# Emptying time of trenches under a shared vapour layer

## Premises and the emptying law

I consider identical, long, straight trenches of depth $H$, width $w$ and pitch $p$, with open-area fraction $f=w/p$. At $t=0$ they are full of a pure liquid of density $\rho$. The solid is impermeable, and dry wherever it is exposed. Above it lies a stagnant gas layer of thickness $\delta$, whose top is held at the vapour mass concentration $c_\infty$. Each meniscus is flat, lies at depth $h(t)$ and holds the adjacent gas at $c_{\rm sat}$, with $\Delta c=c_{\rm sat}-c_\infty>0$.

In my base model the temperature $T$ is uniform, and the vapour is dilute and obeys Fick's law with a constant diffusivity $D$. The profile is steady at each $h$, and the plane of the mouths has a uniform concentration $c_m$.

If $j$ is the mass flux per unit trench area, the layer carries $fj$ per unit wafer area, so

$$c_{\rm sat}-c_m=\frac{jh}{D},\qquad c_m-c_\infty=\frac{fj\delta}{D}.$$

Adding these and using $\rho\dot h=j$ gives

$$\dot h=\frac{\kappa}{h+L},\qquad \kappa=\frac{D\,\Delta c}{\rho},\qquad L=f\delta. \tag{1}$$

Integration from $h=0$ to $H$ gives the emptying time

$$t_0=\frac{\rho\,(H^2/2+f\delta H)}{D\,(c_{\rm sat}-c_\infty)}. \tag{2}$$

## Dimensional analysis

The seven quantities $t_0,H,\delta,f,D,\rho,\Delta c$ contain three dimensions and leave four groups: $Dt_0/H^2$, $\delta/H$, $f$ and $\varepsilon=\Delta c/\rho$. Equation (2) merges them into two:

$$\frac{\kappa t_0}{H^2}=\frac12+\beta,\qquad \beta=\frac{f\delta}{H}.$$

I call $D\Delta c/j$, a length, the resistance. Then $\beta$ is the resistance of the shared layer divided by that of an empty trench.

## Limits and crossovers

I factor out the dominant term on each side:

$$t_0=t_d\,(1+2\beta),\qquad t_d=\frac{H^2}{2\kappa}\qquad(\text{suited to }\beta\ll1),$$

$$t_0=t_b\left(1+\frac1{2\beta}\right),\qquad t_b=\frac{f\delta H}{\kappa}\qquad(\text{suited to }\beta\gg1).$$

For small $\beta$ the leading time is independent of the layer and of neighbouring trenches. For large $\beta$ it is the time needed to evaporate a continuous film of thickness $fH$ through the same layer. The local exponents are

$$\frac{\partial\ln t_0}{\partial\ln H}=\frac{2+2\beta}{1+2\beta},\qquad \frac{\partial\ln t_0}{\partial\ln f}=\frac{\partial\ln t_0}{\partial\ln\delta}=\frac{2\beta}{1+2\beta}.$$

The crossover $t_d=t_b$ lies at $\beta=1/2$, where they equal $3/2$ and $1/2$.

| Varied | Small values | Large values | Crossover |
|---|---|---|---|
| $H$ | $t_0\propto H$ | $t_0\propto H^2$ | $2f\delta$ |
| $\delta$ | $t_0\to t_d$ | $t_0\propto\delta$ | $H/(2f)$ |
| $f$ | $t_0\to t_d$ | $t_0\propto f$ | $H/(2\delta)$ |

Since $f<1$, the last crossover requires $H<2\delta$.

During one run, (1) gives $h=\sqrt{L^2+2\kappa t}-L$, so

$$h\simeq\frac{\kappa t}{L}\left(1-\frac{\kappa t}{2L^2}\right)\quad(\kappa t\ll L^2),\qquad h\simeq\sqrt{2\kappa t}-L+\frac{L^2}{2\sqrt{2\kappa t}}\quad(\kappa t\gg L^2).$$

The meniscus speed halves at $h=L$, which is reached before emptying if $\beta<1$.

I now relax four premises, one at a time, and call the resulting emptying time $t_e$.

## Width: spreading at the mouth

For steady two-dimensional diffusion, Rayleigh's monotonicity principle makes $h+L$ a lower bound on the resistance, because a uniform mouth plane acts as a short circuit. Thomson's principle gives an upper bound from any divergence-free trial flux with the same total flow. I choose a uniform $j$ in the trench and let it spread through the layer according to Laplace's equation.

The flux entering the layer has cosine amplitudes $2j\sin(n\pi f)/(n\pi)$ at wavenumbers $k_n=2\pi n/p$. Each mode raises the concentration by its amplitude times $\tanh(k_n\delta)/(Dk_n)$, and averaging over the mouth supplies a factor $\sin(n\pi f)/(n\pi f)$. With $\tanh\le1$, the added resistance is at most

$$\ell=\frac{w\,S(\pi f)}{\pi^3f^2},\qquad S(\varphi)=\sum_{n=1}^\infty\frac{\sin^2n\varphi}{n^3}.$$

Integrating over depth gives

$$0\le\frac{t_e}{t_0}-1\le\frac{\ell}{L+H/2}. \tag{3}$$

Now $S''=-2\ln(2\sin\varphi)$ and $S(0)=S'(0)=0$. Two integrations at small $\varphi$ yield

$$\ell\simeq\frac{w}{\pi}\left[\frac32-\ln(2\pi f)\right]\qquad(f\ll1). \tag{4}$$

As $f$ falls at fixed $w$, this bound grows logarithmically while $L$ shrinks, so the two cross. As $f\to1$, the symmetry $S(\pi-\varphi)=S(\varphi)$ makes $\ell$ vanish.

## Density ratio: vapour storage

I keep one-dimensional diffusion but let $u=c-c_\infty$ obey $u_t=Du_{zz}$, starting from $u=0$, with $z$ measured downward from the mouth. There $u$ is continuous and $u_z(0^-)=fu_z(0^+)$. Mass balance at the meniscus reads $(\rho-c_{\rm sat})\dot h=Du_z$. I define

$$M=\int_{-\delta}^0(z+\delta)\,u\,dz+\int_0^h(z+L)\,u\,dz.$$

On integration by parts the mouth terms cancel, leaving $\dot M=(\rho-c_\infty)(h+L)\dot h-D\Delta c$. Hence

$$\frac{t_e}{t_0}=1-\frac{c_\infty}{\rho}-\frac{M(t_e)}{\rho\,(H^2/2+LH)}.$$

The maximum principle gives $0\le u\le\Delta c$, so storage shortens the time by a fraction of at most $c_{\rm sat}/\rho+\varepsilon\delta^2/(H^2+2LH)$.

To first order in $\varepsilon$ at fixed geometry I insert the steady profile, for which $u/\Delta c$ is $f(z+\delta)/(H+L)$ in the layer and $(z+L)/(H+L)$ in the trench:

$$\frac{t_e}{t_0}\simeq1-\frac{c_\infty}{\rho}-\varepsilon G,\qquad G=\frac{2\,[f\delta^3+(H+L)^3-L^3]}{3H(H+L)(H+2L)}. \tag{5}$$

For $\delta\to0$, $G\to2/3$. For $\beta\gg1$, $G\simeq\delta/(3fH)$, so the regime $t_e\propto\delta$ occupies the window $H/(2f)\ll\delta\ll3fH/\varepsilon$.

## Mole fraction: Stefan flow

I take an ideal gas mixture at total pressure $P$ with an insoluble carrier at rest. The vapour mole fraction $y$ runs from $y_s=p_{\rm sat}/P$ to $sy_s$, where $p_{\rm sat}$ is the saturation pressure and $s=c_\infty/c_{\rm sat}$. Stefan's flux law divides the Fick flux by $1-y$, so $-\ln(1-y)$ replaces $y$ in both resistances:

$$\frac{t_e}{t_0}=\frac{(1-s)\,y_s}{\ln[(1-sy_s)/(1-y_s)]}=1-\frac{1+s}{2}\,y_s+O(y_s^2). \tag{6}$$

The factor tends to zero logarithmically as $y_s\to1$. It is independent of geometry and leaves the crossover at $\beta=1/2$.

## Ambient saturation: vapour-pressure lowering

I let a meniscus with surface tension $\gamma$ and fixed contact angle $\theta<\pi/2$ change the boundary concentration while keeping the path length $h$. For an ideal vapour of molecular mass $m$ over an incompressible liquid, Kelvin's equation replaces $c_{\rm sat}$ by $c_{\rm sat}e^{-K}$, with $K=2\gamma m\cos\theta/(\rho k_BTw)$. Then

$$\frac{t_e}{t_0}=\frac{1-s}{e^{-K}-s}\simeq1+\frac{K}{1-s}\qquad(K\ll1-s). \tag{7}$$

The time doubles at $1-s=2(1-e^{-K})$ and diverges as $s$ rises to $e^{-K}$.

## Numbers for a model alcohol

I take glass-lined wafer trenches with $H$ = 100 µm and $f$ = 0.1, at $T$ = 293.15 K. The liquid is a model stand-in for ethanol with $m$ = 46 amu, and all results below are the model's.

For the liquid I assume $\rho$ = 800 kg/m³, $p_{\rm sat}$ = 6 kPa, $\gamma$ = 0.02 N/m and $\cos\theta$ = 1. For the gas and geometry I assume $D$ = 0.1 cm²/s, $P$ = 100 kPa, $s$ = 0, $\delta$ = 2 mm and $w$ = 10 µm.

Then $c_{\rm sat}=mp_{\rm sat}/(k_BT)$ = 0.113 kg/m³, $\varepsilon$ = 1.42 × 10⁻⁴, $L$ = 200 µm and $\beta$ = 2.0. The two contributions are $t_d$ = 3.53 s and $t_b$ = 14.1 s, giving **$t_0$ = 17.7 s**.

The shared layer supplies the larger part. The depth exponent is 1.20, the exponent of $f$ and $\delta$ is 0.80, and the final meniscus speed is 0.667 of the initial one. Varying one parameter at a time, I find the crossovers at $H$ = 400 µm, $\delta$ = 500 µm and $f$ = 0.025.

The depth $H$ is varied in the logarithmic plot of $t_0$ and its two contributions, with $f$ = 0.1, $\delta$ = 2 mm and the liquid and gas properties held fixed. Shallow trenches follow $t_b\propto H$, set by the shared layer, while deep ones approach $t_d\propto H^2$, set by diffusion inside the trench. The two lines cross at $H=2f\delta$ = 400 µm, where $t_0$ is twice either of them.

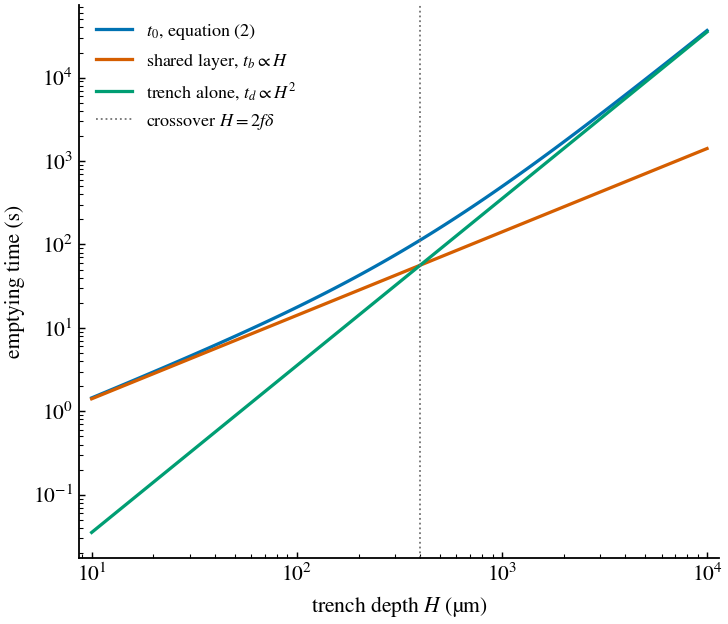

| Effect | Change in emptying time | Crossover |
|---|---|---|
| Spreading, (3) and (4) | longer by at most 2.5 % | $\ell=L$ at $f$ = 0.0073 |
| Storage, (5) | shorter by 0.52 % at first order, at most 1.1 % | $3fH/\varepsilon$ = 21 cm |
| Stefan flow, (6) | shorter by 3.0 % | time halved at $y_s$ = 0.80 |
| Kelvin lowering, (7) | longer by 0.0094 % | time doubled at $1-s$ = 1.9 × 10⁻⁴ |

Each of the four changes is smaller than a twentieth of $t_0$. The spreading bound rests on $\ell$ = 6.26 µm and is proportional to $w$ at fixed $f$, so widening the trenches to $w=H$ leaves $t_0$ unchanged and raises that bound to 25 %.